# Heitler-London exchange of a quartic double dot in a perpendicular magnetic field

## Premises and conventions

Two electrons of charge $-e$ ($e>0$) and isotropic effective mass $m$ move in the plane $z=0$. A uniform field $B\ge 0$ points along $z$, and SI units are used. The premises are:

1. The confinement is
$$V(x,y)=\frac{m\omega_0^2}{2}\left[\frac{(x^2-a^2)^2}{4a^2}+y^2\right],\qquad a>0,$$
with minima at $(\pm a,0)$.
2. The electrons repel through $e^2/(4\pi\varepsilon_0\kappa r)$, with $r$ their distance and $\kappa$ an effective dielectric constant.
3. Both electrons occupy the same nondegenerate valley state, so that the valley factor is common to all states and drops out. Spin-orbit coupling is left out.
4. The orbital states are the Heitler-London combinations of one ground orbital per dot, defined below.

The exchange energy is $J=E_{\rm T}-E_{\rm S}$, the orbital energy of the triplet minus that of the singlet. The Zeeman term vanishes for the singlet and for the triplet state with zero spin projection, so $J$ is also the full splitting of these two states.

Lengths are measured in $\ell_0=\sqrt{\hbar/(m\omega_0)}$ and energies in $\hbar\omega_0$ until the final result. Define
$$d=\frac{a}{\ell_0},\quad \beta=\frac{eB}{2m\omega_0},\quad b=\sqrt{1+\beta^2},\quad \lambda=\frac{e^2}{4\pi\varepsilon_0\kappa\,\ell_0\,\hbar\omega_0},\quad c=\sqrt{\frac{\pi}{2}}\;\lambda .$$
The number $c$ is the Coulomb-to-confinement ratio, including its factor $\sqrt{\pi/2}$.

In the symmetric gauge $\mathbf A=(B/2)(-y,x)$ the two-electron Hamiltonian is $H=h(1)+h(2)+\lambda/r$, with
$$h=\tfrac12\left[(-i\partial_x-\beta y)^2+(-i\partial_y+\beta x)^2\right]+V,\qquad V=\tfrac12\left[\frac{(x^2-d^2)^2}{4d^2}+y^2\right].$$

## Step 1: the orbital of each dot

Put $x=\pm d+u$. Then $x^2-d^2=u^2\pm 2du$, and
$$\frac{(x^2-d^2)^2}{4d^2}=u^2\pm\frac{u^3}{d}+\frac{u^4}{4d^2}.$$
Near either minimum the potential is therefore an isotropic oscillator of frequency $\omega_0$. Let $h_\pm$ be $h$ with $V$ replaced by $\tfrac12[(x\mp d)^2+y^2]$. Its ground orbital is
$$\varphi_\pm(x,y)=\sqrt{\frac b\pi}\;\exp\left\{-\frac b2\left[(x\mp d)^2+y^2\right]\mp i\beta d\,y\right\},\qquad h_\pm\varphi_\pm=b\,\varphi_\pm .$$

To verify this for the upper sign, write $\varphi_+\propto e^{g}$, with $g_x=-b(x-d)$, $g_y=-by-i\beta d$ and $g_{xx}=g_{yy}=-b$. Since $\nabla\cdot\mathbf A=0$,
$$\frac{2h_+\varphi_+}{\varphi_+}=-(g_x^2+g_y^2+g_{xx}+g_{yy})-2i\beta(xg_y-yg_x)+\beta^2(x^2+y^2)+(x-d)^2+y^2 .$$
The first two groups are
$$-b^2[(x-d)^2+y^2]-2ib\beta dy+\beta^2d^2+2b\qquad\text{and}\qquad 2ib\beta dy-2\beta^2dx .$$
The imaginary terms cancel, and the sum is
$$2b+(1+\beta^2-b^2)\left[(x-d)^2+y^2\right]=2b .$$
The lower sign follows from $d\to-d$. This orbital is the Fock-Darwin ground state, moved to the dot centre together with its gauge phase.

## Step 2: the overlap

The product of the two orbitals is
$$\varphi_+^*\varphi_-=\frac b\pi\,e^{-b(x^2+y^2+d^2)}\,e^{2i\beta dy}.$$
The $x$ integral gives $\sqrt{\pi/b}$. Completing the square in $y$ gives $\sqrt{\pi/b}\;e^{-\beta^2d^2/b}$. With $\beta^2/b=b-1/b$,
$$S=\langle\varphi_+|\varphi_-\rangle=\exp\left[-d^2\left(2b-\frac1b\right)\right].$$
The overlap is real and lies between 0 and 1.

## Step 3: the Heitler-London energies

The normalized orbital states are
$$\Psi_\pm=\frac{\varphi_+(1)\varphi_-(2)\pm\varphi_-(1)\varphi_+(2)}{\sqrt{2(1\pm S^2)}} .$$
By the Pauli principle the symmetric $\Psi_+$ belongs to the spin singlet and the antisymmetric $\Psi_-$ to the triplet. Define
$$D=\langle\varphi_+\varphi_-|H|\varphi_+\varphi_-\rangle,\qquad X=\langle\varphi_+\varphi_-|H|\varphi_-\varphi_+\rangle .$$
Exchange of the particle labels leaves $H$ unchanged, so both diagonal elements equal $D$. The element $X$ is real, as the integrals below show. Hence $E_{\rm S}=(D+X)/(1+S^2)$ and $E_{\rm T}=(D-X)/(1-S^2)$, and
$$J=\frac{(D-X)(1+S^2)-(D+X)(1-S^2)}{1-S^4}=\frac{2S^2}{1-S^4}\left(D-\frac{X}{S^2}\right).$$
The prefactor is
$$\frac{2S^2}{1-S^4}=\frac{2}{S^{-2}-S^2}=\frac{1}{\sinh\left[2d^2(2b-1/b)\right]} .$$

## Step 4: the confinement term

Split $h=h_\pm+W_\pm$, with
$$W_\pm=\frac12\left[\frac{(x^2-d^2)^2}{4d^2}-(x\mp d)^2\right].$$
Letting $h$ act on each orbital through the splitting for its own dot gives the one-particle parts
$$D_1=2b+\langle\varphi_+|W_+|\varphi_+\rangle+\langle\varphi_-|W_-|\varphi_-\rangle,$$
$$\frac{X_1}{S^2}=2b+\frac{\langle\varphi_+|W_-|\varphi_-\rangle+\langle\varphi_-|W_+|\varphi_+\rangle}{S}.$$
The terms $2b$ cancel in the difference.

In $|\varphi_+|^2$ the displacement $u=x-d$ is Gaussian with mean zero and variance $\sigma^2=1/(2b)$. From Step 1, $W_+=u^3/(2d)+u^4/(8d^2)$. The odd moment vanishes and $\langle u^4\rangle=3\sigma^4$, so
$$\langle\varphi_+|W_+|\varphi_+\rangle=\frac{3\sigma^4}{8d^2}.$$
Reflection in $x$ gives the same value for the other dot.

In $\varphi_+^*\varphi_-/S$ the $y$ factor integrates to the same constant as in $S$. What remains is a Gaussian weight in $x$ with mean zero and the same variance. Therefore
$$\frac{\langle\varphi_+|W_-|\varphi_-\rangle}{S}=\frac12\left[\frac{3\sigma^4-2d^2\sigma^2+d^4}{4d^2}-\sigma^2-d^2\right]=\frac{3\sigma^4}{8d^2}-\frac{3\sigma^2}{4}-\frac{3d^2}{8}.$$
The element with $W_+$ has the same value, because the weight is even in $x$. The quartic moments cancel, and
$$D_1-\frac{X_1}{S^2}=\frac{3\sigma^2}{2}+\frac{3d^2}{4}=\frac{3}{4b}\left(1+bd^2\right).$$

## Step 5: one integral for both Coulomb terms

Both Coulomb elements reduce to
$$F(\mathbf k)=\frac{b}{2\pi}\int d^2r\;\frac{e^{-br^2/2+\mathbf k\cdot\mathbf r}}{r},$$
where $\mathbf k$ is a real or an imaginary vector. Insert $1/r=(2/\sqrt\pi)\int_0^\infty e^{-t^2r^2}dt$. The double integral converges absolutely, so the order of integration may be changed. The Gaussian integral over the plane then gives
$$F=\frac{2}{\sqrt\pi}\int_0^\infty dt\;\frac{b}{b+2t^2}\exp\left[\frac{\mathbf k\cdot\mathbf k}{2(b+2t^2)}\right].$$
Substitute $t=\sqrt{b/2}\,\tan\theta$, for which $b+2t^2=b/\cos^2\theta$ and $dt=\sqrt{b/2}\,d\theta/\cos^2\theta$. With $z=\mathbf k\cdot\mathbf k/(4b)$ and $2\cos^2\theta=1+\cos2\theta$,
$$F=\sqrt{\frac{2b}{\pi}}\int_0^{\pi/2}e^{z(1+\cos2\theta)}d\theta=\sqrt{\frac{\pi b}{2}}\;e^{z}I_0(z).$$
The last step uses $I_0(z)=\frac1\pi\int_0^\pi e^{z\cos\phi}d\phi$, which is even in $z$.

## Step 6: direct and exchange Coulomb terms

**Direct term.** The two densities are Gaussians centred at $(\pm d,0)$. Integration over the centre of mass leaves the density of $\mathbf r=\mathbf r_1-\mathbf r_2$:
$$\frac{b}{2\pi}e^{-b[(x-2d)^2+y^2]/2}=\frac{b}{2\pi}e^{-br^2/2}\,e^{2bdx}\,e^{-2bd^2}.$$
Thus $\mathbf k=(2bd,0)$ and $z=bd^2$, which gives
$$D_C=\lambda\sqrt{\frac{\pi b}{2}}\;e^{-bd^2}I_0(bd^2).$$

**Exchange term.** The integrand contains
$$\varphi_+^*(1)\varphi_-(1)\,\varphi_-^*(2)\varphi_+(2)=\frac{b^2}{\pi^2}\,e^{-2bd^2}\,e^{-b(r_1^2+r_2^2)}\,e^{2i\beta d(y_1-y_2)}.$$
Since $r_1^2+r_2^2=2R^2+r^2/2$, with $R$ the distance of the centre of mass from the origin, integration over the centre of mass contributes $\pi/(2b)$. What remains is $F$ with $\mathbf k=(0,2i\beta d)$, hence $z=-\delta$ with
$$\delta=\frac{\beta^2d^2}{b}=d^2\left(b-\frac1b\right).$$
Step 2 gives $e^{-2bd^2}/S^2=e^{2\delta}$. Therefore
$$\frac{X_C}{S^2}=\lambda\sqrt{\frac{\pi b}{2}}\;e^{2\delta}e^{-\delta}I_0(\delta)=\lambda\sqrt{\frac{\pi b}{2}}\;e^{\delta}I_0(\delta).$$

## Result

Adding the parts and restoring the energy unit gives
$$J=\frac{\hbar\omega_0}{\sinh\left[2d^2\left(2b-\frac1b\right)\right]}\left\{c\sqrt b\left[e^{-bd^2}I_0(bd^2)-e^{d^2(b-1/b)}I_0\left(d^2\left(b-\tfrac1b\right)\right)\right]+\frac{3}{4b}\left(1+bd^2\right)\right\}.$$

**Zero field.** For $b=1$,
$$J_0=\frac{\hbar\omega_0}{\sinh 2d^2}\left\{\frac34(1+d^2)-c\left[1-e^{-d^2}I_0(d^2)\right]\right\}.$$
The function $e^{-z}I_0(z)=\frac1\pi\int_0^\pi e^{-z(1-\cos\phi)}d\phi$ equals 1 at $z=0$ and decreases strictly for $z>0$. Hence $J_0>0$ holds precisely when
$$c<c_{\max}=\frac{3(1+d^2)}{4\left[1-e^{-d^2}I_0(d^2)\right]}.$$
At $B=0$ the Hamiltonian is real with a local potential. Its two-electron orbital ground state is then nodeless and hence symmetric, which makes it a singlet. The condition $c<c_{\max}$ is therefore necessary for the Heitler-London splitting to have the sign required by this theorem.

**Sign change.** Let $c>0$ and let $b$ grow from 1. In the square bracket the first term decreases and the second, $e^\delta I_0(\delta)$, increases. The bracket is thus negative and decreasing, and so is its product with $\sqrt b$. The term $\frac{3}{4b}+\frac{3d^2}{4}$ decreases as well, so the whole brace decreases strictly. It tends to $-\infty$, because the square bracket is at most $1-e^{\delta}$. If $J_0>0$, there is consequently one field $B_*$ at which $J$ changes sign. Below $B_*$ the positive prefactor and the positive brace both decrease with field, so $J$ falls monotonically to zero. Above $B_*$ the triplet has the lower orbital energy.

## Numerical illustration: a Si-MOS double dot

Take $\hbar\omega_0$ = 8 meV and $a$ = 15 nm. The in-plane mass is assumed to be 0.19 free-electron masses.

For the dielectric constant, place the electrons at a plane interface between two dielectric half-spaces. The field of a charge $q$ at the interface is radial with equal strength on both sides. Gauss's law then reads $2\pi r^2\varepsilon_0(\kappa_{\rm Si}+\kappa_{\rm ox})E=q$. This is the field in a uniform medium with $\kappa=(\kappa_{\rm Si}+\kappa_{\rm ox})/2$. The compiled value for silicon is $\kappa_{\rm Si}$ = 11.7 at 300 K (Ioffe Institute), which the model takes over unchanged for the cold device. The oxide value $\kappa_{\rm ox}$ = 3.9 is assumed. Their average is $\kappa$ = 7.80.

The parameters of the formula follow:

- $\ell_0$ = 7.08 nm and $d$ = 2.12
- $\lambda$ = 3.26 and $c$ = 4.08, below $c_{\max}$ = 5.11

At zero field the Coulomb part of the brace is −3.29 and the confinement part is 4.12. Their sum is 0.826. Division by $\sinh 2d^2$ = 3960 and multiplication by $\hbar\omega_0$ give $J_0$ = 1.67 µeV, or $J_0/(2\pi\hbar)$ = 404 MHz.

The same formula at two finite fields gives:

| $B$ (T) | $b$ | $S$ | $J$ (µeV) |
|---|---|---|---|
| 0 | 1 | 0.0112 | 1.67 |
| 3 | 1.0065 | 0.0103 | 0.947 |
| 7 | 1.0349 | 0.00706 | −0.723 |

The zero of the brace lies at $b_*$ = 1.0186. The sign change is therefore at $B_*=(2m\omega_0/e)\sqrt{b_*^2-1}$ = 5.08 T. These values belong to the model with the assumed mass and oxide constant.

Beyond the sign change, $J$ passes through a minimum and then returns towards zero from below. The curve shows $J$ against $B$ at fixed $\hbar\omega_0$ = 8 meV, $a$ = 15 nm, $\kappa$ = 7.80 and a mass of 0.19 free-electron masses, with $B_*$ marked by the vertical line.

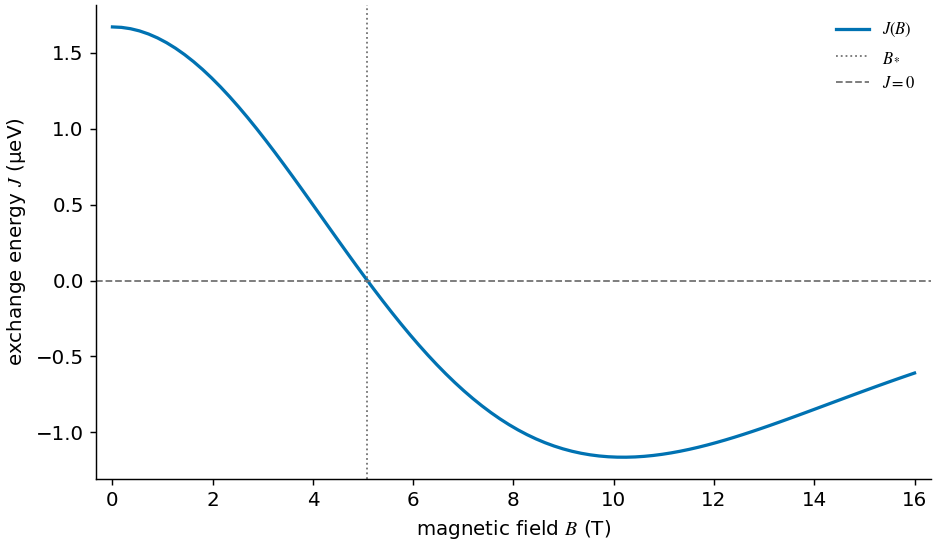

